**Density-independent acoustic phonon resistivity of graphene**

Longitudinal acoustic phonons give a graphene sheet the resistivity

ρ = π D² k_B T / (4 e² ħ ρ_m v_s² v_F²)

under the premises below. No carrier density appears in it. This guide derives the formula in steps. At each line marked "Predict", cover what follows and answer first.

**Conventions and premises**

ρ is the sheet resistivity in ohms per square, e > 0 is the elementary charge, and the electron charge is −e. Energies ε are measured from the Dirac point. A is the sheet area, ρ_m its mass per area, and θ the angle between the wavevectors k and k′ before and after a collision.

1. Electrons. There are two spins and two valleys. In one valley H = ħ v_F (σ_x k_x + σ_y k_y); in the other, k_x is replaced by −k_x. The cones are taken as unbounded.
2. Phonons. One longitudinal branch, ω = v_s q with v_s ≪ v_F, is in thermal equilibrium at temperature T. It is the sole source of scattering in the model.
3. Coupling. A dilation of the sheet shifts the electron energy by V = D ∇·u, equally on both sublattices and without changing spin or valley. Here u is the in-plane displacement. The constant D is unscreened: it is not divided by a dielectric function.
4. Temperature. The phonons that scatter the conducting carriers satisfy ħω ≪ k_B T. Leading order in ħω/(k_B T) and in v_s/v_F is kept.
5. Transport. The field is weak and uniform, and scattering is weak enough for the golden rule and the Boltzmann equation. This requires kℓ ≫ 1, where ℓ = v_F τ is the transport mean free path.

**Step 1. Electron states and their overlap**

Let φ be the direction of k. In the first valley the Hamiltonian is ħ v_F k times the matrix with rows (0, e^(−iφ)) and (e^(iφ), 0). Its eigenvectors are

χ = (1, s e^(iφ))/√2, with ε = s ħ v_F k and s = ±1.

The sign s = +1 labels the conduction band and s = −1 the valence band. The velocity is v = s v_F k/|k|.

Predict: how strongly can a potential that is equal on both sublattices reverse the direction of an electron within its band?

The squared overlap of two states in the same band is

|χ′†χ|² = |1 + e^(i(φ−φ′))|²/4 = (1 + cos θ)/2.

It vanishes at θ = π, so exact backscattering is absent. In the second valley φ is replaced by π − φ. This leaves cos θ unchanged, and the same overlap follows.

**Step 2. The electron–phonon matrix element**

Expand the displacement in normal modes:

u(r) = Σ_q √(ħ/(2 ρ_m A ω)) (i q/|q|) (a_q + a†_(−q)) e^(iq·r).

The factor i makes u Hermitian, because the polarisation vector then turns into its complex conjugate when q changes sign. Taking the divergence multiplies each term by iq·, which gives

V = −D Σ_q |q| √(ħ/(2 ρ_m A ω)) (a_q + a†_(−q)) e^(iq·r).

With ω = v_s q, the squared coupling of one mode, before the phonon occupation and the spinor overlap are included, is

|M_q|² = D² q² ħ/(2 ρ_m A v_s q) = D² ħ q/(2 ρ_m A v_s).

Plane waves enforce k′ = k + q. Absorption of phonon q carries the factor N, and emission of phonon −q carries N + 1, where N = 1/(e^x − 1) and x = ħω/(k_B T).

**Step 3. Why the collision is quasi-elastic**

For scattering within a band, energy conservation reads v_F |k′ − k| = v_s q, where k and k′ are now magnitudes. The triangle inequality gives q ≤ k + k′. Hence

|k′ − k|/(k + k′) ≤ v_s/v_F ≪ 1.

To leading order the magnitude of k is conserved, and q = 2k sin(θ/2).

Predict: can one of these phonons lift an electron from the valence band to the conduction band?

Such a transition needs the energy ħ v_F (k + k′) ≥ ħ v_F q. The phonon supplies ħ v_s q, which is smaller because v_s < v_F. Interband transitions are therefore forbidden, and each band scatters within itself.

The energy change is small compared with |ε| because v_s ≪ v_F, and small compared with k_B T by premise 4. Both delta functions, for absorption and for emission, may then be replaced by δ(ε − ε′).

**Step 4. The thermal factor**

Predict: the coupling |M_q|² grows in proportion to q. Does the total scattering probability also grow with q?

Absorption and emission together contribute N + (N + 1) = 2N + 1. For small x this tends to 2/x = 2 k_B T/(ħ v_s q). Therefore

|M_q|² (2N + 1) → [D² ħ q/(2 ρ_m A v_s)] · [2 k_B T/(ħ v_s q)] = D² k_B T/(ρ_m A v_s²).

The factors of q cancel. Small-q phonons couple more weakly, but they are more numerous in the same proportion.

Equipartition confirms the coefficient. Let u_q be the Fourier amplitude of the longitudinal displacement. The pair q, −q has two real degrees of freedom and potential energy ρ_m A ω² |u_q|², whose thermal mean is k_B T. Thus ⟨|u_q|²⟩ = k_B T/(ρ_m A ω²), and D² q² ⟨|u_q|²⟩ equals the value just found.

Including the spinor overlap, the transition rate is

W(k→k′) = (2π/ħ) · [D² k_B T/(ρ_m A v_s²)] · [(1 + cos θ)/2] · δ(ε − ε′).

**Step 5. Solving the Boltzmann equation**

To leading order N and N + 1 are equal, so W is the same in both directions. The Pauli factors then cancel from the net loss:

W f_k (1 − f_k′) − W f_k′ (1 − f_k) = W (f_k − f_k′).

Write f = f₀ + δf, where f₀ is the Fermi function. Since f₀ depends on energy alone, elastic collisions leave it unchanged. In a field F the steady linear equation is

−e F·v ∂f₀/∂ε = −Σ_k′ W (δf_k − δf_k′).

Predict: which angular form of δf will the collision sum reproduce?

Try δf = e τ(ε) F·v ∂f₀/∂ε. The energy-dependent factors are equal for k and k′, so the sum acts on the velocity:

Σ_k′ W (v − v′) = v Σ_k′ W (1 − cos θ).

The component of v′ perpendicular to v drops out because W is even in θ. The trial form solves the equation if

1/τ = Σ_k′ W (1 − cos θ).

This τ is the transport time. The weight 1 − cos θ counts a collision by the forward velocity it removes.

**Step 6. The transport rate**

Spin and valley are conserved, so the sum over final states carries no degeneracy factor. Replace it by A/(4π²) ∫ k′ dk′ dθ. The radial integral is

∫ k′ δ(ħ v_F k − ħ v_F k′) dk′ = k/(ħ v_F).

The angular integral is

∫₀^(2π) [(1 + cos θ)/2] (1 − cos θ) dθ = ½ ∫₀^(2π) sin² θ dθ = π/2.

Combining the factors,

1/τ = (2π/ħ) · [D² k_B T/(ρ_m v_s²)] · [1/(4π²)] · [k/(ħ v_F)] · (π/2)
= D² k_B T k/(4 ħ² ρ_m v_s² v_F).

With k = |ε|/(ħ v_F) this becomes

1/τ(ε) = D² k_B T |ε|/(4 ħ³ ρ_m v_s² v_F²).

The rate is proportional to |ε| because the number of available final states is proportional to |ε|.

**Step 7. From the rate to the resistivity**

Predict: a carrier of higher energy is scattered more often. What can compensate for this in the conductivity?

Count the states. With four spin–valley copies, the number per area with wavevector below k is 4πk²/(4π²) = k²/π. Differentiating with respect to energy gives the density of states

g(ε) = 2|ε|/(π ħ² v_F²).

The current density is −e times the sum of v δf over all states, divided by A. In an isotropic sheet the angular average of v_x² is v_F²/2. Hence

σ = e² ∫ g(ε) (v_F²/2) τ(ε) (−∂f₀/∂ε) dε
= [e²/(π ħ²)] ∫ |ε| τ(ε) (−∂f₀/∂ε) dε.

The integral runs over both bands, from −∞ to ∞. From Step 6,

|ε| τ(ε) = 4 ħ³ ρ_m v_s² v_F²/(D² k_B T),

which is independent of energy. It leaves the integral, and the remaining factor is

∫ (−∂f₀/∂ε) dε = f₀(−∞) − f₀(∞) = 1.

The result is

σ = 4 e² ħ ρ_m v_s² v_F²/(π D² k_B T),

ρ = 1/σ = π D² k_B T/(4 e² ħ ρ_m v_s² v_F²).

The growth of the density of states compensates for the decrease of τ. The chemical potential μ has disappeared without any assumption that μ ≫ k_B T, so the formula also covers low density, where both bands conduct.

Predict: what would happen if the valence band were left out?

The integral would start at ε = 0 and give f₀(0) = 1/(1 + e^(−η)), with η = μ/(k_B T). This is the share of the conductivity carried by the conduction band. It depends on density; the valence band supplies the complementary share 1/(1 + e^η), and the sum is 1.

**Step 8. What "high temperature" means at low density**

At net electron density n and zero temperature, k_F = √(πn). The largest phonon wavevector for scattering on the Fermi circle is 2k_F, which defines the Bloch–Grüneisen temperature

T_BG = 2 ħ v_s k_F/k_B.

At low density the conducting carriers are spread in energy around μ, so a condition that uses k_F alone does not describe them all. Set y = ε/(k_B T). The weight −∂f₀/∂ε, expressed in y, is

p(y) = 1/(4 cosh²((y − η)/2)).

It has mean η and variance π²/3. A carrier at y meets phonons with energies up to 2(v_s/v_F)|y| k_B T. The root-mean-square value of this upper limit, divided by k_B T, is

r = 2 (v_s/v_F) √(η² + π²/3).

Premise 4 requires r ≪ 1. For η ≫ 1, μ approaches ħ v_F k_F and r approaches T_BG/T, which recovers the condition T ≫ T_BG. At neutrality, η = 0 and r = 2π v_s/(√3 v_F): the condition then concerns the ratio of velocities and no longer contains T.

The weak-scattering premise can be written in the same terms. Since kℓ = |ε|τ/ħ,

kℓ = 4 ħ² ρ_m v_s² v_F²/(D² k_B T) = π ħ/(e² ρ).

It has the same value at every nonzero carrier energy in the model.

**Numerical illustration: a suspended sheet at low density**

Take a model of suspended graphene at T = 200 K with a net electron density n = 5 × 10¹⁰ cm⁻². The assumed parameters are D = 20 eV, ρ_m = 8 × 10⁻⁷ kg/m², v_s = 2 × 10⁴ m/s and v_F = 10⁶ m/s. The resulting resistivity belongs to this model.

First find the chemical potential. Electrons in the conduction band minus holes in the valence band give

n = (2/π) (k_B T/(ħ v_F))² ∫₀^∞ y [1/(e^(y−η) + 1) − 1/(e^(y+η) + 1)] dy.

Its numerical solution is η = 0.796, or μ = 13.7 meV. The conduction band carries 68.9 % of the current and the valence band 31.1 %.

Next check the premises. The Bloch–Grüneisen temperature is 12.1 K, less than a tenth of T. The thermal measure is r = 0.0792, also below one tenth. The weak-scattering measure is kℓ = 502, which exceeds one hundred.

Predict: must η enter the resistivity?

It does not. Substitution gives

ρ = π D² k_B T/(4 e² ħ ρ_m v_s² v_F²) = 25.7 Ω per square.

Numerical integration over scattering angle and over both bands returns this value at the η found above, and again at η = 0. Within the model, removing the net charge changes the shares of the two bands and leaves their combined resistivity at 25.7 Ω per square.

The net electron density n is varied in the plot of the sheet conductivity and its two band contributions, with T = 200 K, D = 20 eV, ρ_m = 8 × 10⁻⁷ kg/m², v_s = 2 × 10⁴ m/s and v_F = 10⁶ m/s held fixed. Near neutrality the bands contribute almost equally; as n grows, the conduction band gains exactly what the valence band loses, and the total stays flat.

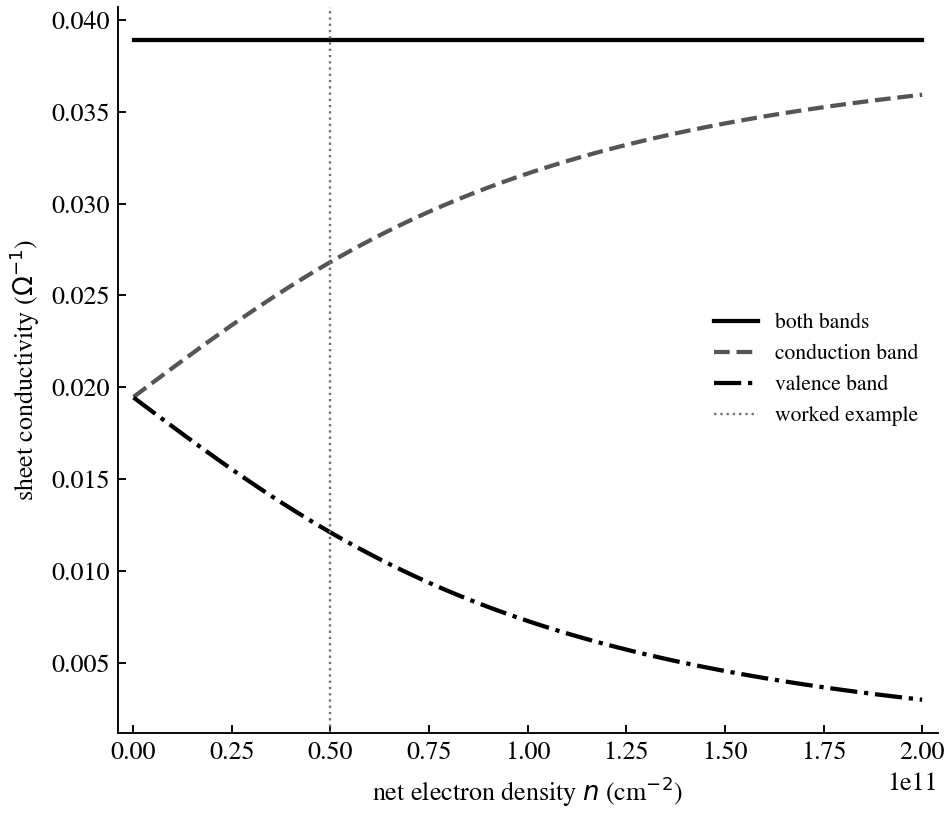

